# The temperature of minimum silicon solubility in a halogen–hydrogen gas

**The statement.** Solid silicon is in equilibrium with a gas of $\mathrm{H_2}$, $\mathrm{HX}$, $\mathrm{SiX_4}$ and $\mathrm{SiX_2}$, where X is a halogen. Let $p_4$ and $p_2$ be the partial pressures of the two silicon halides. At fixed $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2}}$, the solubility $\sigma=p_4+p_2$ is least at the temperature $T^*$ where

$$\Delta H_4\,p_4+\Delta H_2\,p_2=0. \tag{1}$$

Here $\Delta H_4>0$ and $\Delta H_2<0$ are the enthalpies of reducing each halide by hydrogen to silicon and HX. Transport of silicon by a circulating gas kept at these two partial pressures reverses direction across $T^*$.

### 1. On "in equilibrium": premises and conventions

Both reactions are written in the direction of deposition, for one mole of silicon:

$$\mathrm{SiX_4+2\,H_2\rightleftharpoons Si(s)+4\,HX},\qquad \mathrm{SiX_2+H_2\rightleftharpoons Si(s)+2\,HX}. \tag{2}$$

The index $i=4$ or $2$ names the reaction by its halide. The quantities $\Delta G_i$, $\Delta H_i$ and $\Delta S_i$ are standard molar values, products minus reactants, at the standard pressure $p^\circ=1$ bar. $R$ is the gas constant. The premises are these.

- **P1.** The gas is an ideal mixture of the four species named.
- **P2.** Pure solid silicon is present and is the sole condensed phase. Its chemical potential is taken equal to its standard value at the temperature $T$.
- **P3.** Both reactions are at equilibrium at the local temperature.
- **P4.** $\Delta H_4>0$ and $\Delta H_2<0$ over the temperature range considered.
- **P5.** $\Delta H_i$ and $\Delta S_i$ are independent of temperature. This premise enters from comment 6 onward and is lifted in comment 9.

### 2. On "fixed": how many quantities may be chosen

Five species built from three elements have $5-3=2$ independent reactions, so the pair (2) is complete. The reaction $\mathrm{Si+SiX_4\rightleftharpoons 2\,SiX_2}$, for instance, is the first of them minus twice the second and adds no condition.

With three components and two phases, the phase rule leaves $3-2+2=3$ degrees of freedom. We spend them on $T$, $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2}}$. The total pressure

$$P=p_{\mathrm{HX}}+p_{\mathrm{H_2}}+\sigma$$

then follows and cannot be prescribed as well. The two fixed pressures are those of the equilibrated gas. Holding them while $T$ changes means adding or withdrawing HX and $\mathrm{H_2}$ as the reactions consume or release them. Comment 12 treats a gas without such a supply.

### 3. On "solubility": the two partial pressures

By P1 each gas has the chemical potential $\mu_j=\mu_j^\circ+RT\ln(p_j/p^\circ)$, and by P2 the solid contributes no logarithm. Equating the sums of chemical potentials on the two sides of each reaction gives, with $K_i=\exp(-\Delta G_i/RT)$,

$$K_4=\frac{p_{\mathrm{HX}}^4}{p_4\,p_{\mathrm{H_2}}^2\,p^\circ},\qquad K_2=\frac{p_{\mathrm{HX}}^2}{p_2\,p_{\mathrm{H_2}}}. \tag{3}$$

The factor $p^\circ$ appears in $K_4$ because that reaction turns three gas molecules into four. It cancels from $K_2$, where two molecules become two. Solving for the halides,

$$p_4=\frac{p_{\mathrm{HX}}^4}{p_{\mathrm{H_2}}^2\,p^\circ}\,\frac1{K_4},\qquad p_2=\frac{p_{\mathrm{HX}}^2}{p_{\mathrm{H_2}}}\,\frac1{K_2}. \tag{4}$$

Each halide molecule holds one silicon atom, so the two pressures enter $\sigma$ with equal weight. The ratio $\sigma/p_{\mathrm{H_2}}$ is the amount of silicon that the saturated gas holds per mole of hydrogen, which is the sense in which $\sigma$ is a solubility.

### 4. On "where": the origin of the enthalpy weights

From $d\Delta G_i/dT=-\Delta S_i$ and $\Delta H_i=\Delta G_i+T\Delta S_i$ follows the van 't Hoff equation,

$$\frac{d\ln K_i}{dT}=\frac{\Delta S_i}{RT}+\frac{\Delta G_i}{RT^2}=\frac{\Delta H_i}{RT^2}.$$

At fixed $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2}}$ the prefactors in (4) are constants. Each halide pressure is then inversely proportional to its $K_i$, and

$$\frac{dp_i}{dT}=-\frac{\Delta H_i\,p_i}{RT^2},\qquad \frac{d\sigma}{dT}=-\frac{W}{RT^2},\qquad W\equiv\Delta H_4\,p_4+\Delta H_2\,p_2. \tag{5}$$

The solubility is stationary where $W=0$, which is (1). This step uses P1 to P3 and allows the enthalpies to depend on temperature.

The quotient $W/\sigma$ is the enthalpy of depositing one mole of silicon from the two halides, taken in their equilibrium proportions. At $T^*$ that mixed reaction is thermoneutral: the heat absorbed in reducing the tetrahalide equals the heat released in reducing the dihalide.

### 5. On the signs: what P4 demands

Both pressures are positive, so $W$ cannot vanish if the two enthalpies have the same sign. In that case $\sigma$ is monotonic in $T$. Under P4, equation (5) makes $p_4$ fall and $p_2$ rise with temperature, and the two changes can cancel.

P4 can be restated in enthalpies of formation $\Delta_fH$, which are zero for solid silicon and for $\mathrm{H_2}$. By Hess's law,

$$\Delta H_4=4\Delta_fH(\mathrm{HX})-\Delta_fH(\mathrm{SiX_4}),\qquad \Delta H_2=2\Delta_fH(\mathrm{HX})-\Delta_fH(\mathrm{SiX_2}).$$

P4 is therefore equivalent to

$$\tfrac14\Delta_fH(\mathrm{SiX_4})<\Delta_fH(\mathrm{HX})<\tfrac12\Delta_fH(\mathrm{SiX_2}).$$

Counted per halogen atom, the hydrogen halide must lie between the two silicon halides in enthalpy of formation.

### 6. On "least": existence, uniqueness and the closed form

Introduce the positive quantities $a=\Delta H_4$ and $b=-\Delta H_2$, and the variable $\beta=1/RT$. Under P5, $K_i=\exp(\Delta S_i/R-\beta\Delta H_i)$, and (4) becomes

$$p_4=A_4\,e^{a\beta},\qquad p_2=A_2\,e^{-b\beta}, \tag{6}$$

with the temperature-independent factors

$$A_4=\frac{p_{\mathrm{HX}}^4}{p_{\mathrm{H_2}}^2\,p^\circ}\,e^{-\Delta S_4/R},\qquad A_2=\frac{p_{\mathrm{HX}}^2}{p_{\mathrm{H_2}}}\,e^{-\Delta S_2/R}.$$

Differentiating twice,

$$\frac{d\sigma}{d\beta}=a\,p_4-b\,p_2=W,\qquad \frac{d^2\sigma}{d\beta^2}=a^2p_4+b^2p_2>0.$$

Thus $W$ increases strictly with $\beta$, and it runs from $-\infty$ to $+\infty$ as $\beta$ runs over the real line. It has a single zero $\beta^*$, which is the global minimum of $\sigma$. Setting $aA_4e^{a\beta^*}=bA_2e^{-b\beta^*}$ gives

$$\beta^*=\frac{1}{a+b}\ln\frac{bA_2}{aA_4}.$$

Inserting $A_4$ and $A_2$ and using $T^*=1/R\beta^*$,

$$\boxed{\,T^*=\frac{\Delta H_4-\Delta H_2}{\Delta S_4-\Delta S_2+R\ln\!\left(\dfrac{-\Delta H_2}{\Delta H_4}\,\dfrac{p_{\mathrm{H_2}}\,p^\circ}{p_{\mathrm{HX}}^2}\right)}\,} \tag{7}$$

The numerator is positive by P4. A minimum at a positive temperature therefore exists if the denominator is positive; otherwise $W>0$ at every positive $\beta$, and $\sigma$ falls steadily on heating. Equation (7) applies when $T^*$ lies within the range over which P1 to P5 are adopted. Since $\beta$ decreases as $T$ increases, $W>0$ below $T^*$ and $W<0$ above it.

### 7. On the gas at the minimum: composition, depth and shape

Condition (1) reads $a\,p_4^*=b\,p_2^*$, where the star marks values at $T^*$. Together with $p_4^*+p_2^*=\sigma^*$ it gives

$$\frac{p_4^*}{\sigma^*}=\frac{b}{a+b},\qquad \frac{p_2^*}{\sigma^*}=\frac{a}{a+b}. \tag{8}$$

The enthalpies alone fix these shares, and the halide with the smaller magnitude of enthalpy has the larger share. At any other temperature, (6) gives

$$\frac{p_4}{p_2}=\frac ba\,e^{(a+b)(\beta-\beta^*)}. \tag{9}$$

The two pressures are equal at a temperature $T_\times$ with

$$\frac1{T_\times}=\frac1{T^*}+\frac{R}{a+b}\ln\frac ab. \tag{10}$$

The minimum thus coincides with the crossing of the two curves if $a=b$, and lies on the hot side of it if $a>b$.

For the depth, note from (6) that $p_4^{\,b}\,p_2^{\,a}=A_4^{\,b}A_2^{\,a}$ at every temperature, with $a$ and $b$ read as numbers in a common unit. Substituting (8) and taking the root of order $a+b$,

$$\sigma^*=(a+b)\left(\frac{A_4}{b}\right)^{b/(a+b)}\left(\frac{A_2}{a}\right)^{a/(a+b)}. \tag{11}$$

For the shape, put $z=\beta-\beta^*$, so that $p_4=p_4^*e^{az}$ and $p_2=p_2^*e^{-bz}$. Then

$$\frac{\sigma}{\sigma^*}=\frac{b\,e^{az}+a\,e^{-bz}}{a+b}=1+\frac{ab}{2}z^2+\frac{ab\,(a-b)}{6}z^3+\dots \tag{12}$$

For $a>b$ the cubic term makes the cold side of the minimum, $z>0$, the steeper one.

### 8. On the two fixed pressures: how they move the minimum

By (7), $1/T^*$ is linear in the logarithms of the two pressures. Differentiation gives

$$\frac{\partial T^*}{\partial\ln p_{\mathrm{HX}}}=\frac{2RT^{*2}}{a+b},\qquad \frac{\partial T^*}{\partial\ln p_{\mathrm{H_2}}}=-\frac{RT^{*2}}{a+b}. \tag{13}$$

The signs follow from (4), where $p_4/p_2$ is proportional to $p_{\mathrm{HX}}^2/p_{\mathrm{H_2}}$. More HX favours the tetrahalide, and a higher temperature is needed to bring the ratio back to $b/a$. If both pressures are raised by the same factor, the two derivatives add to $RT^{*2}/(a+b)$, and $T^*$ rises.

### 9. On enthalpies that vary with temperature

Without P5, condition (1) still locates the stationary points, but their character has to be checked. Let $\Delta C_i=d\Delta H_i/dT$ be the heat capacities of reaction. Differentiating (5) once more,

$$\frac{d^2\sigma}{dT^2}=\frac{\Delta H_4^2\,p_4+\Delta H_2^2\,p_2}{R^2T^4}-\frac{\Delta C_4\,p_4+\Delta C_2\,p_2}{RT^2}-\frac2T\frac{d\sigma}{dT}.$$

At a stationary point the last term vanishes, and (8) holds with $a$ and $b$ evaluated there. Hence

$$\left.\frac{d^2\sigma}{dT^2}\right|_{T^*}=\frac{\sigma^*}{RT^{*2}}\left[\frac{ab}{RT^{*2}}-\frac{b\,\Delta C_4+a\,\Delta C_2}{a+b}\right]. \tag{14}$$

The point is a local minimum when the bracket is positive. Under P5 both $\Delta C_i$ are zero and this requirement is met. P5 is in force again from here on.

### 10. On "transport reverses": a circulating gas

A direction of transport requires a premise about how the gas moves. Let it circulate between two zones A and B that both contain solid silicon, at temperatures $T_A$ and $T_B$. It leaves each zone in equilibrium with that zone. Hydrogen and HX are added or withdrawn so that it leaves both with the same $p_{\mathrm{HX}}$, the same $p_{\mathrm{H_2}}$ and the same molar flow of hydrogen, $\dot n_{\mathrm{H_2}}$.

By comment 3 the stream leaving a zone carries silicon at the rate $\dot n_{\mathrm{H_2}}\sigma/p_{\mathrm{H_2}}$. Zone B gains the difference between inflow and outflow, and zone A loses the same amount:

$$\dot n_{A\to B}=\frac{\dot n_{\mathrm{H_2}}}{p_{\mathrm{H_2}}}\,\bigl[\sigma(T_A)-\sigma(T_B)\bigr]. \tag{15}$$

Silicon therefore moves to the zone of lower solubility. There are three cases.

- **Both zones below $T^*$.** Here $W>0$ and $\sigma$ falls with temperature, so silicon moves from the cooler zone to the hotter.
- **Both zones above $T^*$.** Here $W<0$ and $\sigma$ rises with temperature, so silicon moves from the hotter zone to the cooler.
- **One zone on each side.** The direction follows from comparing the two values of (12). Transport stops if they are equal, although the temperatures differ.

In the first two cases the solid moves toward $T^*$. This is the reversal named in the statement.

### 11. On transport by diffusion

Now let the gas be at rest along a coordinate $\ell$, with uniform $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2}}$, and in local equilibrium with silicon at each point. Take the molar flux of each halide to be $J_i=-(D_i/RT)\,dp_i/d\ell$, with diffusion coefficient $D_i$. The chain rule and (5) give the silicon flux

$$J_4+J_2=\frac{D_4\,a\,p_4-D_2\,b\,p_2}{R^2T^3}\,\frac{dT}{d\ell}. \tag{16}$$

For $D_4=D_2$ the numerator is proportional to $W$, and the flux reverses at $T^*$. For a constant ratio $r=D_2/D_4$ it reverses where $p_4/p_2=rb/a$. By (9) this happens at a temperature $T_D$ with

$$\frac1{T_D}=\frac1{T^*}+\frac{R}{a+b}\ln r. \tag{17}$$

If the dihalide diffuses faster, the reversal lies below $T^*$.

### 12. On a gas that receives no supply

Consider instead a parcel of gas at constant total pressure $P$ that keeps its hydrogen and halogen atoms and exchanges silicon with the solid. Let $n$ be its total amount of gas, and $n_4$ and $n_2$ the amounts of the halides. The stoichiometry of (2) requires

$$dn_{\mathrm{HX}}=-4\,dn_4-2\,dn_2,\qquad dn_{\mathrm{H_2}}=2\,dn_4+dn_2,\qquad dn=-dn_4.$$

Put $u=P\,dn_4/n$ and $v=P\,dn_2/n$. Since $p_j=Pn_j/n$, we have $d\ln p_j=dn_j/n_j-dn/n$, that is,

$$d\ln p_4=\frac u{p_4}+\frac uP,\qquad d\ln p_2=\frac v{p_2}+\frac uP,$$

$$d\ln p_{\mathrm{HX}}=-\frac{4u+2v}{p_{\mathrm{HX}}}+\frac uP,\qquad d\ln p_{\mathrm{H_2}}=\frac{2u+v}{p_{\mathrm{H_2}}}+\frac uP.$$

Insert these into the logarithmic differentials of (3), with $d\ln K_4=-a\,d\beta$ and $d\ln K_2=b\,d\beta$. With the positive abbreviations

$$c=\frac4{p_{\mathrm{HX}}}+\frac1{p_{\mathrm{H_2}}},\qquad m=\frac1{p_4}-\frac1P,$$

the result is the linear system

$$(m+4c)\,u+2c\,v=a\,d\beta,\qquad 2c\,u+\left(\frac1{p_2}+c\right)v=-b\,d\beta.$$

Its determinant, $\Lambda=m(1/p_2+c)+4c/p_2$, is positive. Solving for $u$ and $v$ and adding them gives the change in the silicon content of the parcel:

$$\frac{d(n_4+n_2)}{d\beta}=\frac nP\,\frac{\Phi}{\Lambda},\qquad \Phi=a\left(\frac1{p_2}-c\right)-b\,(m+2c). \tag{18}$$

The parcel deposits silicon on heating where $\Phi>0$ and on cooling where $\Phi<0$. To compare $\Phi$ with $W$, multiply it by $p_4p_2$:

$$p_4p_2\,\Phi=a\,p_4(1-\varepsilon_2)-b\,p_2(1+\varepsilon_4),\qquad \varepsilon_2=c\,p_2,\quad \varepsilon_4=\left(2c-\frac1P\right)p_4.$$

Both $\varepsilon_2$ and $\varepsilon_4$ are positive, because $c>1/p_{\mathrm{H_2}}>1/P$.

Now examine equilibrium states that share the same $p_{\mathrm{HX}}$ and $p_{\mathrm{H_2}}$ but differ in temperature. As $T$ rises, $p_4$ falls and $p_2$ rises. Both changes increase $m$, while $1/p_2$ decreases, so $\Phi$ decreases strictly. It tends to $+\infty$ as $T\to0$, and at $T^*$ it is negative, since $a\,p_4=b\,p_2$ there. It therefore has a single zero $T_r$, which lies below $T^*$. At that zero $p_4/p_2=(b/a)(1+\varepsilon_4)/(1-\varepsilon_2)$, and (9) gives

$$\frac1{T_r}=\frac1{T^*}+\frac{R}{a+b}\ln\frac{1+\varepsilon_4}{1-\varepsilon_2}, \tag{19}$$

with $\varepsilon_2$ and $\varepsilon_4$ evaluated at $T_r$. The turning point of the parcel approaches $T^*$ as both tend to zero. Because $c$ contains $4/p_{\mathrm{HX}}$, this limit requires the silicon halides to be dilute relative to HX as well as to hydrogen.

### 13. Numerical illustration: a model of Si–Br–H

Let X be bromine. Hydrogen and HBr together exert 1 bar, of which HBr makes up 1 percent, so that $p_{\mathrm{HX}}$ is 1 kPa and $p_{\mathrm{H_2}}$ is 99 kPa. The thermochemistry consists of the four assumed, round parameters below. All results that follow belong to this model.

| Gas reduced | Assumed $\Delta H_i$ (kJ/mol) | Assumed $\Delta S_i$ (J/(mol K)) |
|---|---|---|
| $\mathrm{SiBr_4}$ | 270 | 170 |
| $\mathrm{SiBr_2}$ | −20 | −20 |

**The minimum.** In (7) the numerator is 290 kJ/mol and the argument of the logarithm is 733. The denominator is 244.9 J/(mol K), which is positive, so the minimum exists:

$T^*$ = 1184.4 K.

Equation (11) gives a least solubility of 15.8 Pa, which is also the amount by which the total pressure there exceeds 1 bar. By (8), $\mathrm{SiBr_2}$ carries 93.1 percent of the gaseous silicon. The two halide pressures cross at 1088 K by (10), below the minimum, as $a>b$ requires. By (13), $T^*$ rises at a rate of 80.4 K per unit of $\ln p_{\mathrm{HX}}$.

The minimum of $\sigma$ is lopsided: the cold side follows the steep fall of $p_4$, and the hot side the slow rise of $p_2$. The figure shows the two pressures from (6) and their sum against temperature, with $p_{\mathrm{HX}}$ held at 1 kPa and $p_{\mathrm{H_2}}$ at 99 kPa. The sum is still falling where the halide curves cross at $T_\times$, and it turns only at $T^*$, where their slopes cancel.

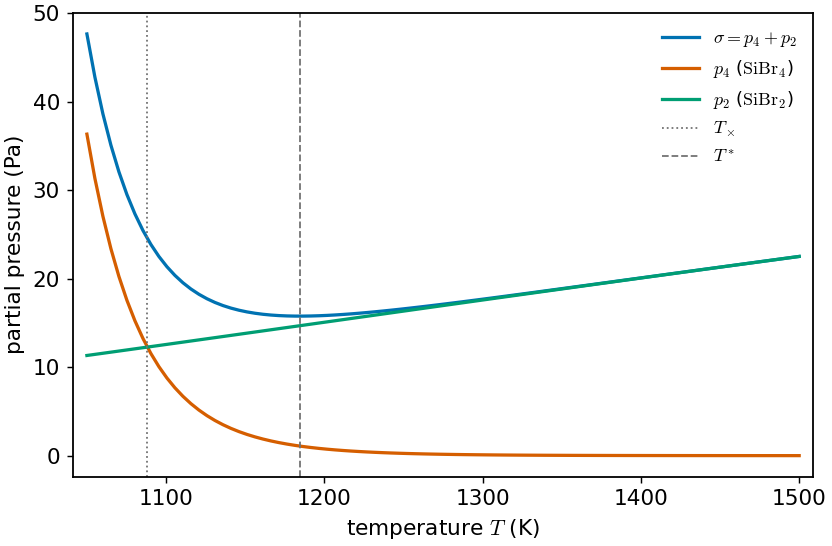

Equations (5) and (6) give the following values on either side.

| $T$ (K) | $p_4$ (Pa) | $p_2$ (Pa) | $\sigma$ (Pa) | $W/\sigma$ (kJ/mol) |
|---|---|---|---|---|
| 1000 | 171 | 10.1 | 181 | 254 |
| 1100 | 8.91 | 12.6 | 21.5 | 100 |
| $T^*$ | 1.09 | 14.7 | 15.8 | 0 |
| 1300 | 0.0950 | 17.6 | 17.7 | −18.4 |
| 1400 | 0.0159 | 20.1 | 20.1 | −19.8 |

**The reversal.** By (15), a gas circulating between 1000 K and 1100 K moves 0.00161 mol of silicon per mole of hydrogen into the hotter zone. Between 1300 K and 1400 K it moves 2.43 × 10⁻⁵ mol per mole of hydrogen into the cooler zone. A zone at 1100 K exchanges no net silicon with one at 1457 K, where $\sigma$ has the same value on the other side of the minimum.

**The other modes of transport.** For diffusion with an assumed ratio $r$ of 1.5, equation (17) puts the reversal at 1168.3 K. For a parcel without supply that has the stated pressures of HBr and hydrogen at its turning point, the zero of $\Phi$ lies at 1181.6 K. There $\varepsilon_2$ is 0.0586 and $\varepsilon_4$ is 0.00930, and by (19) these place the turning point 2.8 K below the minimum $T^*$ of the gas held at fixed partial pressures.